# Storage capacitance of a pinned n layer: limits and scaling

**Premises.** I take a uniform, fully ionised n layer of thickness $d$ and donor density $N_d$ between two identical p regions of acceptor density $N_a$, held at ground. The junctions are abrupt, the depletion approximation holds, and the p regions are thicker than their depleted parts. $V$ is the reverse bias of the n layer and $V_{bi}$ the built-in potential, which I hold fixed when I vary other parameters. I write $\psi=V+V_{bi}$, $r=N_d/N_a$, and $\varepsilon$ for the permittivity. $Q$ is the magnitude of the mobile electron charge per area, and $C=-dQ/dV$.

## The capacitance

Each junction depletes a width $w$ on the n side and, by charge balance, $rw$ on the p side. Integrating the two linear field profiles gives

$$\psi=\frac{qN_d w^2}{2\varepsilon}(1+r).$$

While a neutral core remains, $Q=qN_d(d-2w)$, so

$$C=\sqrt{\frac{2\varepsilon qN_d}{(1+r)\psi}}.$$

The core vanishes at $w=d/2$, which defines $V_{pin}$:

$$\psi_p=V_{pin}+V_{bi}=\frac{qN_dd^2(1+r)}{8\varepsilon}.$$

Eliminating $\varepsilon$ gives the equivalent form

$$C(V)=\frac{qN_dd}{2\sqrt{(V+V_{bi})(V_{pin}+V_{bi})}},\qquad C(V_{pin}^-)=\frac{4\varepsilon}{d(1+r)}.$$

For heavily doped p sides, $r\to0$, the pinch-off value is $4\varepsilon/d$: two capacitors of thickness $d/2$ in parallel. Above $V_{pin}$ this approximation leaves no mobile charge, so $C$ drops to zero.

## Dimensional analysis

For $r\to0$ I have five quantities, $C,\varepsilon,qN_d,d,\psi$, and three independent dimensions (charge, length, voltage). Two groups remain:

$$\frac{Cd}{\varepsilon}=F(x),\qquad x=\frac{\varepsilon\psi}{qN_dd^2}.$$

With a neutral core present, neither depletion edge depends on $d$, so $d$ must cancel from $C$. This forces $F\propto x^{-1/2}$. The derivation above supplies the factor, $F=\sqrt{2/x}$, and pinch-off sits at $x=1/8$, where $F=4$. The thickness in the $V_{pin}$ form of $C$ therefore cancels at fixed $V$; it sets where the curve ends.

## Regimes and crossovers

**Bias**, with $r\to0$:

- $V\ll V_{bi}$: $C\simeq\sqrt{2\varepsilon qN_d/V_{bi}}\,\left(1-\dfrac{V}{2V_{bi}}\right)$.
- $V_{bi}\ll V<V_{pin}$: $C\simeq\sqrt{2\varepsilon qN_d/V}\,\left(1-\dfrac{V_{bi}}{2V}\right)$.
- $V\to V_{pin}$ from below: $C\simeq\dfrac{4\varepsilon}{d}\left(1+\dfrac{V_{pin}-V}{2\psi_p}\right)$.

The leading terms of the first two lines meet at $V=V_{bi}$. Exchanging $V$ and $V_{bi}$ gives the regimes in $V_{bi}$.

The full capacitance is compared here with its low-bias and high-bias leading terms, all divided by $C(0)$, for $r\to0$ at fixed $N_d$ and $V_{bi}$ and for a layer thick enough to keep its core over the whole range. The full curve follows the constant term at small $V/V_{bi}$ and the falling line at large $V/V_{bi}$. It lies below both, and its relative distance from the lower of the two is largest where they meet, at $V=V_{bi}$.

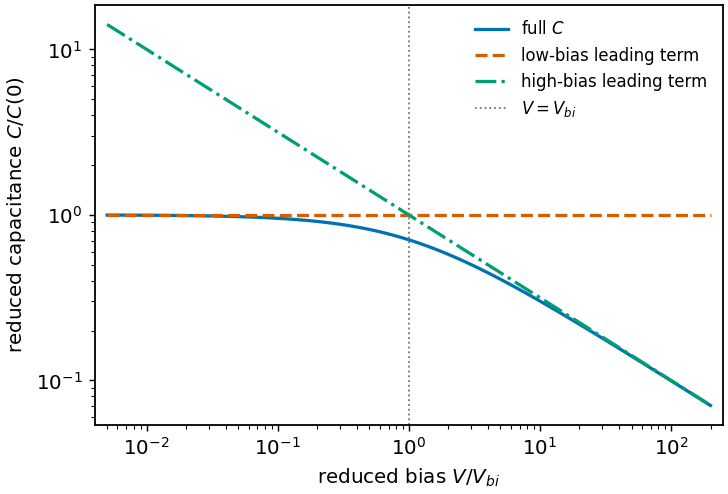

**Thickness**, with $r\to0$. At fixed $V$, $C=0$ for $d<2w$ and is independent of $d$ above. Storage at $V=0$ needs $d>d_1=\sqrt{8\varepsilon V_{bi}/(qN_d)}$. The crossover $V=V_{bi}$ lies below pinch-off if $d>\sqrt2\,d_1$.

**Donor density.** For $r\to0$ the core appears at $N^*=8\varepsilon\psi/(qd^2)$. Just above it, $C\simeq(4\varepsilon/d)[1+(N_d-N^*)/(2N^*)]$; further up, $C\propto\sqrt{N_d}$ as long as $N_d\ll N_a$.

**Doping ratio.** At fixed $V$ and with a core present:

- $r\ll1$: $C\simeq\sqrt{2\varepsilon qN_d/\psi}\,(1-r/2)$.
- $r\gg1$: $C\simeq\sqrt{2\varepsilon qN_a/\psi}\,[1-1/(2r)]$.

The leading terms meet at $r=1$. At pinch-off the small-$r$ correction is twice as large, $1-r$, because $\psi_p$ also rises.

## Numbers for the pixel

My model layer has $d$ = 300 nm in a pixel of pitch 1400 nm. I assume a relative permittivity of 12, $N_d$ = 10¹⁷ cm⁻³, $V_{bi}$ = 0.95 V, and a photodiode covering a fraction 0.5 of the pixel area. Sidewall capacitance is left out of the model.

For $r\to0$, $\psi_p$ = 1.70 V and $V_{pin}$ = 0.746 V. The thickness limits are $d_1$ = 225 nm and $\sqrt2\,d_1$ = 317 nm. The layer lies between them: it stores charge, but pinches off before $V=V_{bi}$.

| $V$ (V) | $C$ (F/m²) | linear pinch-off form (F/m²) |
|---|---|---|
| 0 | 0.00189 | 0.00173 |
| 0.373 | 0.00160 | 0.00157 |
| 0.746 (from below) | 0.00142 | 0.00142 |

The linear form is a tangent to a convex curve, so it lies below $C$ away from pinch-off.

Integrating $C$ from 0 to $V_{pin}$ over the photodiode area $A$ gives the stored electron number

$$N=AN_dd\left(1-\sqrt{V_{bi}/\psi_p}\right),$$

here 7400. Near pinch-off the node holds 8670 electrons per volt.

With an assumed $N_a$ = 10¹⁹ cm⁻³, $r$ = 0.0100. The pinch-off capacitance then falls by 0.990 %, and $V_{pin}$ rises by 0.0170 V.

## Shrinking the pixel

For $r\to0$, I substitute $qN_dd=8\varepsilon\psi_p/d$:

$$N=\frac{8\varepsilon A\psi_p}{qd}\left(1-\sqrt{V_{bi}/\psi_p}\right).$$

At fixed $V_{pin}$, $V_{bi}$ and area fraction, $N\propto p^2/d$ for pitch $p$. Keeping $N$ constant therefore requires $d\propto p^2$ and $N_d\propto p^{-4}$, while the pinch-off capacitance per area grows as $p^{-2}$ and that of the whole photodiode stays constant.